# Appendix A. The nuclear Schiff moment as the finite-size residue of a screened dipole

## A.1 Conventions and statement

Gaussian units are used. The electron has charge $-e$, $a_0$ is the Bohr radius, $E_h=e^2/a_0$, and $\alpha$ is the fine-structure constant. The nucleus is a rigid charge distribution confined to $r\le R_N$, with $\mathbf r$ measured from its centre of mass:

$$\rho_{\rm ch}=\rho_0+\rho_1 .$$

The part $\rho_0$ is spherical and carries the charge $Ze$. The odd part $\rho_1$ is a radial function times $\cos\theta$, where $\theta$ is measured from the axis $z$ of the nuclear spin. It is treated to first order. Three moments are needed:

$$\mathbf d_N=\int\rho_1\,\mathbf r\,d^3r,\qquad \mathbf O=\int\rho_1\,r^2\mathbf r\,d^3r,\qquad \langle r^2\rangle=\frac1{Ze}\int\rho_0\,r^2\,d^3r .$$

By parity, $\rho_{\rm ch}$ may replace the density in each integral.

The nucleus belongs to an ion bound in a crystal. The dipolar ($\ell=1$) part of the electron density, and of any product of two orbitals, is taken to be linear in $\mathbf r$ across the nucleus. The first result to be derived is that $\rho_1$ then acts on the electrons as the contact potential

$$\varphi(\mathbf r)=4\pi\,\mathbf S\cdot\nabla\delta(\mathbf r),\qquad \mathbf S=\frac1{10}\left[\int\rho_{\rm ch}\,r^2\mathbf r\,d^3r-\frac53\langle r^2\rangle\,\mathbf d_N\right],\tag{A1}$$

where $\mathbf S=S\hat{\mathbf z}$ is the Schiff moment.

For the atomic response, the ion has one active electron and two levels, $s_{1/2}$ and $p_{1/2}$, both with projection $m=1/2$. Their separation is $\Delta=\varepsilon_p-\varepsilon_s>0$, and $\xi=\langle s|z|p\rangle$ is real. Each level belongs to a series labelled by a principal quantum number $\nu$, with local spacing $w=E_h^{-1}\,d\varepsilon/d\nu$. The second result is the electric dipole moment (EDM) of the ion in its lower level,

$$d_{\rm at}=\frac83\,Z^2\,\mathcal R\,\sqrt{w_sw_p}\;\frac{\xi}{a_0}\,\frac{E_h}{\Delta}\,\frac{S}{a_0^2},\tag{A2}$$

with the relativistic factor

$$\mathcal R=\frac{6\,(2ZR_N/a_0)^{2\gamma-2}}{\Gamma(2\gamma)\,\Gamma(2\gamma+2)},\qquad \gamma=\sqrt{1-Z^2\alpha^2}.\tag{A3}$$

Here $Z\alpha<1$ and $2ZR_N/a_0\ll1$ are required. The factor $\mathcal R$ tends to 1 as $Z\alpha\to0$.

## A.2 Electron waves near the nucleus

Both routes take the same normalised orbitals as input. Atomic units are used for the radial functions. The spinor has upper component $(P/r)\,\Omega_\kappa$ and lower component $i(Q/r)\,\Omega_{-\kappa}$, with $\kappa=-1$ for $s_{1/2}$ and $\kappa=+1$ for $p_{1/2}$. The phases are fixed by $\Omega_{+1}=-(\boldsymbol\sigma\cdot\hat{\mathbf r})\,\Omega_{-1}$, where $\Omega_{-1}$ is the spin-up spinor divided by $\sqrt{4\pi}$.

Near the nucleus the potential energy is taken as $-Z/r$ and the binding energy is dropped. The radial Dirac equations become

$$P'+\frac\kappa rP=\left(\frac2\alpha+\frac{Z\alpha}r\right)Q,\qquad Q'-\frac\kappa rQ=-\frac{Z\alpha}rP.\tag{A4}$$

Put $y=\sqrt{8Zr}$ and $D=r\,d/dr=(y/2)\,d/dy$. Eliminating $P$ gives $D^2Q=(\gamma^2-y^2/4)\,Q$, which is Bessel's equation of order $2\gamma$. The solution that vanishes at the origin is

$$Q=N\,Z\alpha\,J_{2\gamma}(y),\qquad P=N\,(\kappa-D)\,J_{2\gamma}(y).\tag{A5}$$

The constant $N$ follows from matching at large $y$ to a nonrelativistic semiclassical wave $P=A\,p^{-1/2}\cos(\int p\,dr+\text{const})$, with radial momentum $p$. Normalisation gives $\tfrac12A^2\int dr/p=1$. Differentiating the quantisation rule $\int p\,dr=\pi(\nu+\text{const})$ with respect to energy gives $\int dr/p=\pi/w$, so $A^2=2w/\pi$. In the matching region $p=4Z/y$, and the squared amplitude of the semiclassical wave is $wy/(2\pi Z)$. That of (A5) is $N^2y/(2\pi)$. Hence

$$N^2=w/Z,\tag{A6}$$

and $N$ is chosen positive.

Since $\Omega_{-1}^\dagger\Omega_{+1}=-\cos\theta/4\pi$, the product of the two orbitals is

$$\psi_s^\dagger\psi_p=-\frac{u(r)\cos\theta}{4\pi r^2},\qquad u=P_sP_p+Q_sQ_p .$$

Inside the nucleus this product is linear in $z$ by premise. Its slope is fixed by the further premise that it joins the point-Coulomb value at $r=R_N$:

$$\psi_s^\dagger\psi_p=\frac{Kz}{4\pi}\quad(r\le R_N),\qquad K=-\frac{u(R_N)}{R_N^3}.\tag{A7}$$

Each route evaluates $K$ in its own way.

## A.3 Route I: unitary displacement and multipole expansion

### Removing the dipole

Let $\mathbf X$ and $\boldsymbol\Pi$ be the position and momentum operators of the nucleus, of mass $m_N$. Let $\hat\Phi$ be the potential of all other charges: the electrons, the other nuclei and the sources of any applied field. The Hamiltonian is

$$H=\frac{\Pi^2}{2m_N}+H_{\rm rest}+\int\rho_{\rm ch}(\mathbf r)\,\hat\Phi(\mathbf X+\mathbf r)\,d^3r ,$$

where $H_{\rm rest}$ does not contain $\mathbf X$. Define

$$U=\exp(-i\,\mathbf a\cdot\boldsymbol\Pi/\hbar),\qquad \mathbf a=\frac{\mathbf d_N}{Ze}.$$

This operator commutes with the first two terms, and $U\mathbf XU^\dagger=\mathbf X-\mathbf a$. After a change of integration variable, $UHU^\dagger$ has the form of $H$ with $\rho_{\rm ch}(\mathbf r)$ replaced by $\rho_{\rm ch}(\mathbf r+\mathbf a)$. The two Hamiltonians have the same spectrum. To first order the perturbation is therefore the density

$$\delta\rho=\rho_1+\mathbf a\cdot\nabla\rho_0 .\tag{A8}$$

Integration by parts gives $\int\delta\rho\,\mathbf r\,d^3r=\mathbf d_N-Ze\,\mathbf a=0$. The dipole has been removed from the coupling to every other charge, which is Schiff's screening theorem. If $\rho_1$ is a rigid shift of $\rho_0$, the whole of $\delta\rho$ vanishes.

### The residue

The potential of $\delta\rho$ is expanded, as a distribution, in the source coordinate:

$$\varphi(\mathbf r)=\int\frac{\delta\rho(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'=\sum_{k=0}^\infty\frac{(-1)^k}{k!}\int\delta\rho(\mathbf r')\,(\mathbf r'\cdot\nabla)^k\frac1r\,d^3r' .$$

Even orders vanish because $\delta\rho$ is odd, and the first order vanishes with the dipole. With repeated indices summed, the third order is

$$\varphi=-\frac16\,M_{ijk}\,\partial_i\partial_j\partial_k\frac1r,\qquad M_{ijk}=\int\delta\rho\;r_ir_jr_k\,d^3r .$$

The density $\delta\rho$ is purely $\ell=1$, so the symmetric tensor $M_{ijk}$ has no traceless part. It is fixed by its trace $M_k=M_{iik}$:

$$M_{ijk}=\tfrac15\left(\delta_{ij}M_k+\delta_{jk}M_i+\delta_{ki}M_j\right).$$

Using $\nabla^2(1/r)=-4\pi\delta(\mathbf r)$,

$$\varphi=-\frac1{10}\,\mathbf M\cdot\nabla\,\nabla^2\frac1r=\frac{4\pi}{10}\,\mathbf M\cdot\nabla\delta(\mathbf r).$$

The trace follows from (A8) by another integration by parts:

$$M_k=O_k-a_j\int\rho_0\left(r^2\delta_{jk}+2r_jr_k\right)d^3r=O_k-\frac53\langle r^2\rangle\,d_{N,k}.\tag{A9}$$

The last step uses the spherical average $r_jr_k\to r^2\delta_{jk}/3$. With $\mathbf S=\mathbf M/10$ this is (A1). Each higher odd order adds one more Laplacian acting on $\nabla\delta$, and gives zero on an orbital product whose dipolar part is linear across the nucleus.

### Mixing of s and p states

The perturbation of an electron is $H_S=-e\varphi$. Moving the derivative off the delta function gives

$$\langle a|H_S|b\rangle=4\pi e\,\mathbf S\cdot\nabla\!\left(\psi_a^\dagger\psi_b\right)_{\mathbf r=0}.\tag{A10}$$

A regular wave of orbital angular momentum $l$ starts as $r^l$. A product has a gradient at the origin when one factor has $l=0$ and the other $l=1$, so $H_S$ connects s and p waves. For spinors the rule applies to upper and lower components separately. Equations (A7) and (A10) give $\langle s|H_S|p\rangle=eSK$.

To find $K$, insert (A5) into $u$ and use $1-Z^2\alpha^2=\gamma^2$:

$$u=N_sN_p\left[(DJ_{2\gamma})^2-\gamma^2J_{2\gamma}^2\right].$$

The Bessel recurrences $(D\pm\gamma)J_{2\gamma}=\pm(y/2)J_{2\gamma\mp1}$ factorise the bracket:

$$u=-N_sN_p\,\frac{y^2}4\,J_{2\gamma-1}(y)\,J_{2\gamma+1}(y).\tag{A11}$$

At the nuclear surface $y^2/4=2ZR_N/a_0\ll1$, and each Bessel function is replaced by its leading term $J_\mu=(y/2)^\mu/\Gamma(\mu+1)$. With (A6) and (A7), and with units restored,

$$K=\frac43\,\frac{Z^2\,\mathcal R\,\sqrt{w_sw_p}}{a_0^4}.\tag{A12}$$

The perturbed lower state is $|s\rangle-(eSK/\Delta)\,|p\rangle$. The expectation value of the electronic dipole $-ez$ in this state is

$$d_{\rm at}=\frac{2e^2\xi KS}{\Delta},$$

which becomes (A2) on inserting (A12). At fixed $w_s$, $w_p$, $\xi$ and $\Delta$, the ratio $d_{\rm at}/S$ is proportional to $Z^2\mathcal R$.

## A.4 Route II: Poisson's equation and force balance

### Energy of the nucleus in the field of its surroundings

Now treat the nucleus as a classical body, and place the origin at its equilibrium position for $\rho_1=0$. Let $n(\mathbf r)$ be the electron density of that unperturbed state, and $\Phi(\mathbf r)$ the mean potential of all charges other than this nucleus. The unperturbed energy is stationary with respect to the electronic state and the nuclear positions, so their readjustment enters in second order. The first-order shift is

$$W=\int\rho_1\,\Phi\,d^3r .$$

By orthogonality of spherical harmonics, $W$ depends on the $\ell=1$ part $\Phi_1$ of the potential.

Inside the nucleus the source of $\Phi$ is the electron charge. The dipolar part of $n$ is $\mathbf g\cdot\mathbf r$, with $\mathbf g=\nabla n(0)$, so Poisson's equation reads

$$\nabla^2\Phi_1=4\pi e\,\mathbf g\cdot\mathbf r .$$

Because $\nabla^2(r^2\,\mathbf c\cdot\mathbf r)=10\,\mathbf c\cdot\mathbf r$ for a constant vector $\mathbf c$, the regular solution is

$$\Phi_1=-\mathbf E\cdot\mathbf r+r^2\,\mathbf c\cdot\mathbf r,\qquad \mathbf c=\frac{4\pi e}{10}\,\mathbf g .$$

The integration constant $\mathbf E$ is the total field at the centre, including the crystal field and any applied field. The shift is

$$W=-\mathbf E\cdot\mathbf d_N+\mathbf c\cdot\mathbf O.\tag{A13}$$

### Equilibrium fixes the central field

The force on the unperturbed nucleus is $\mathbf f=-\int\rho_0\nabla\Phi\,d^3r=\int\Phi\,\nabla\rho_0\,d^3r$. Since $\nabla\rho_0$ is purely $\ell=1$, the force is also determined by $\Phi_1$. The gradient

$$\nabla\Phi_1=-\mathbf E+r^2\mathbf c+2\,\mathbf r\,(\mathbf c\cdot\mathbf r)$$

has the angular average $-\mathbf E+\tfrac53r^2\mathbf c$. Therefore

$$\mathbf f=Ze\left(\mathbf E-\frac53\langle r^2\rangle\,\mathbf c\right).\tag{A14}$$

In equilibrium $\mathbf f=0$. The field averaged over the nuclear charge vanishes, while the field at the centre keeps the value $\mathbf E=\tfrac53\langle r^2\rangle\mathbf c$, proportional to the mean square radius. Substitution in (A13) gives

$$W=\mathbf c\cdot\left(\mathbf O-\frac53\langle r^2\rangle\,\mathbf d_N\right)=4\pi e\,\mathbf S\cdot\nabla n(0).\tag{A15}$$

Since $\nabla n(0)=-\int n\,\nabla\delta\,d^3r$, this can be written

$$W=\int(-en)\;4\pi\,\mathbf S\cdot\nabla\delta(\mathbf r)\,d^3r .$$

It is the energy of the electron charge $-en$ in the potential (A1).

### The density gradient of a polarised ion

The densities of the pure $s_{1/2}$ and $p_{1/2}$ states are spherical, so $\mathbf g$ arises from their interference. Let a uniform field $F$ along $z$ act on the active electron, adding $eFz$ to its energy. The lower eigenstate of the two-level problem is

$$\cos\eta\,|s\rangle-\sin\eta\,|p\rangle,\qquad \sin2\eta=\frac{2eF\xi}{\sqrt{\Delta^2+4e^2F^2\xi^2}} .$$

By (A7) its density has the gradient $g_z=-K\sin2\eta/4\pi$, and (A15) becomes

$$W=-eSK\sin2\eta.\tag{A16}$$

Here $K$ is obtained from a differential equation for $u$. Differentiate $u$ and use (A4) for both values of $\kappa$. The terms in $\kappa/r$ and in $Z\alpha/r$ cancel, leaving

$$u'=\frac2\alpha\left(P_sQ_p+Q_sP_p\right).$$

For small $r$ the orbitals (A5) are the power laws

$$P=(\kappa-\gamma)\,C\,r^\gamma,\qquad Q=Z\alpha\,C\,r^\gamma,\qquad C=\frac{N\,(2Z)^\gamma}{\Gamma(2\gamma+1)} .$$

Thus $u'=-4\gamma Z\,C_sC_p\,r^{2\gamma}$. Integrating from $u(0)=0$ and using (A6) and (A7), in atomic units,

$$K=\frac{4\gamma Z\,C_sC_p}{2\gamma+1}\,R_N^{2\gamma-2}=\frac{16\gamma\,Z^2\sqrt{w_sw_p}\,(2ZR_N)^{2\gamma-2}}{(2\gamma+1)\,\Gamma(2\gamma+1)^2}.$$

The identity $(2\gamma+1)\,\Gamma(2\gamma+1)^2=2\gamma\,\Gamma(2\gamma)\,\Gamma(2\gamma+2)$ turns this into $\tfrac43Z^2\mathcal R\sqrt{w_sw_p}$. The EDM is the slope of the Stark shift at zero field,

$$d_{\rm at}=-\left.\frac{\partial W}{\partial F}\right|_{F=0}=\frac{2e^2\xi KS}{\Delta},$$

and (A2) follows again.

## A.5 A model of a Eu-153 ion at a polar site

Take $\rho_0$ uniform within $R_N$, so that $\langle r^2\rangle=3R_N^2/5$, and take $\rho_1=15\,d_Nz/(4\pi R_N^5)$ in the same sphere. Then $O=5R_N^2d_N/7$ and

$$S=-\frac{R_N^2\,d_N}{35}.$$

At fixed $d_N$ the Schiff moment vanishes with the nuclear radius.

For this nucleus the potential can be found without an expansion. The density (A8) consists of $\rho_1$ and a surface charge $-3d_N\cos\theta/(4\pi R_N^3)$. Its potential is zero outside the sphere, and inside it is

$$\varphi=\frac{3d_N}{2R_N^3}\left(1-\frac{r^2}{R_N^2}\right)z .$$

Its first moment is $\int\varphi\,z\,d^3r=4\pi R_N^2d_N/35=-4\pi S$, equal to that of the contact form (A1).

The charge number of europium is $Z$ = 63. All other parameters are assumed, and the results belong to the model:

- nucleus: $R_N$ = 6.4 fm and $d_N/e$ = 1 × 10⁻⁸ fm;
- active electron: $w_s$ = 0.3, $w_p$ = 0.3, $\Delta$ = 5 eV and $\xi$ = 0.05 nm;
- polar site: a static field $F$ = 1 V/nm.

| Quantity | Value |
|---|---|
| $\gamma$ | 0.888 |
| $2ZR_N/a_0$ | 0.0152 |
| $\mathcal R$ | 3.63 |
| $S$ | −1.17 × 10⁻⁸ $e\,\mathrm{fm}^3$ |
| $d_{\rm at}/d_N$ | −2.47 × 10⁻⁵ |
| $\sin2\eta$ | 0.0200 |
| $W/h$, with $h$ Planck's constant | 5.98 × 10⁻⁵ Hz |

Keeping the full Bessel product (A11) in place of its leading term lowers $K$ by 1.3 percent.

The step from (A11) to (A12) makes $K$, and with it $d_{\rm at}/S$ at fixed $w_s$, $w_p$, $\xi$ and $\Delta$, proportional to $Z^2\mathcal R$. The figure shows $K$ in units of $\tfrac43\sqrt{w_sw_p}/a_0^4$ against $Z$, with $R_N$ held at 6.4 fm: the leading term and the full Bessel product nearly coincide over the whole range. Both rise increasingly above the nonrelativistic limit $Z^2$, and for europium the leading term exceeds it by the factor $\mathcal R$ = 3.63.

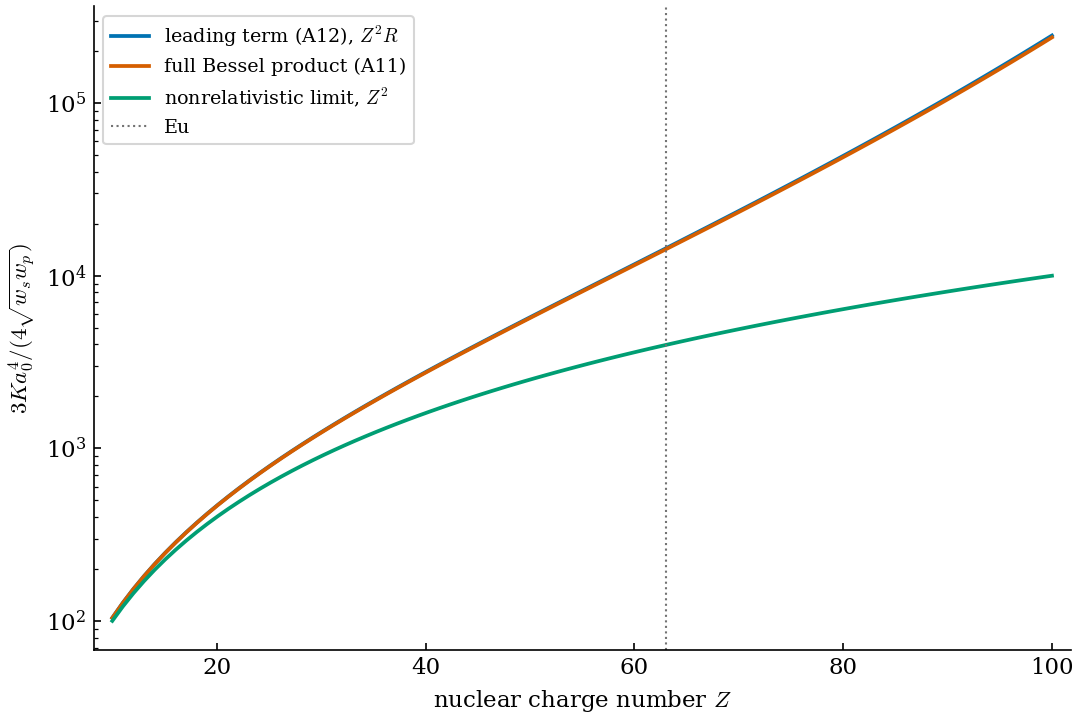

By the Wigner–Eckart theorem, the vector $\mathbf S$ of a nucleus of spin $I$ is proportional to the spin projection $m_I$. If the tabulated $S$ refers to $m_I=I$, the Schiff moment contributes $2W$ to the energy difference between $m_I=I$ and $m_I=-I$ at fixed electronic state. Two sites related by inversion have opposite $F$, and by (A16) opposite values of this contribution.

## A.6 What each route assumes

**Both routes.** The nucleus is rigid, its coupling is electrostatic, and $\rho_1$ is purely dipolar and kept to first order. The even density $\rho_0$ is spherical. The dipolar part of the electron density is linear across the nucleus. These premises, with those of either route below, give (A1).

Equations (A2) and (A3) need in addition the two-level ion, the unscreened Coulomb waves at zero binding energy, their semiclassical normalisation, and the joining rule (A7) with $2ZR_N/a_0\ll1$. The two routes share these premises, so their agreement on $\mathcal R$ checks the algebra within that model.

**Route I.** The nuclear position is a quantum coordinate, and the nucleus is in a bound state to which perturbation theory applies. Every position-dependent coupling of the nucleus passes through $\rho_{\rm ch}$. The displacement $\mathbf a$ is an ordinary vector, which means that the nucleus stays in one spin state. No equilibrium position is introduced, and the result is an operator with the off-diagonal elements (A10).

The sphericity of $\rho_0$ enters the trace in the last step of (A9). If $\rho_0$ has a quadrupole tensor $q_{ij}=\int\rho_0\,(r_ir_j-r^2\delta_{ij}/3)\,d^3r$, the first form of (A9) gives the additional term $-q_{kj}\,d_{N,j}/(5Ze)$ in $S_k$.

**Route II.** The nucleus is a classical body in mechanical equilibrium, and the electrons are in a stationary state. No charge other than that of the electrons penetrates the nucleus. In the two-level model the core and the lattice take part in the force balance, while $\mathbf g$ is attributed to the active electron. No transformation of the Hamiltonian is used, and the result is an energy shift, from which the EDM follows by differentiation.

Equilibrium enters through (A14). For a nonzero electric force $\mathbf f$, equations (A13) and (A14) give

$$W=4\pi e\,\mathbf S\cdot\nabla n(0)-\frac{\mathbf d_N\cdot\mathbf f}{Ze}.$$

The nuclear dipole thus couples to the net electric force on the nucleus. For an ion held in equilibrium in a crystal that force is zero, and the Schiff term is the whole first-order shift.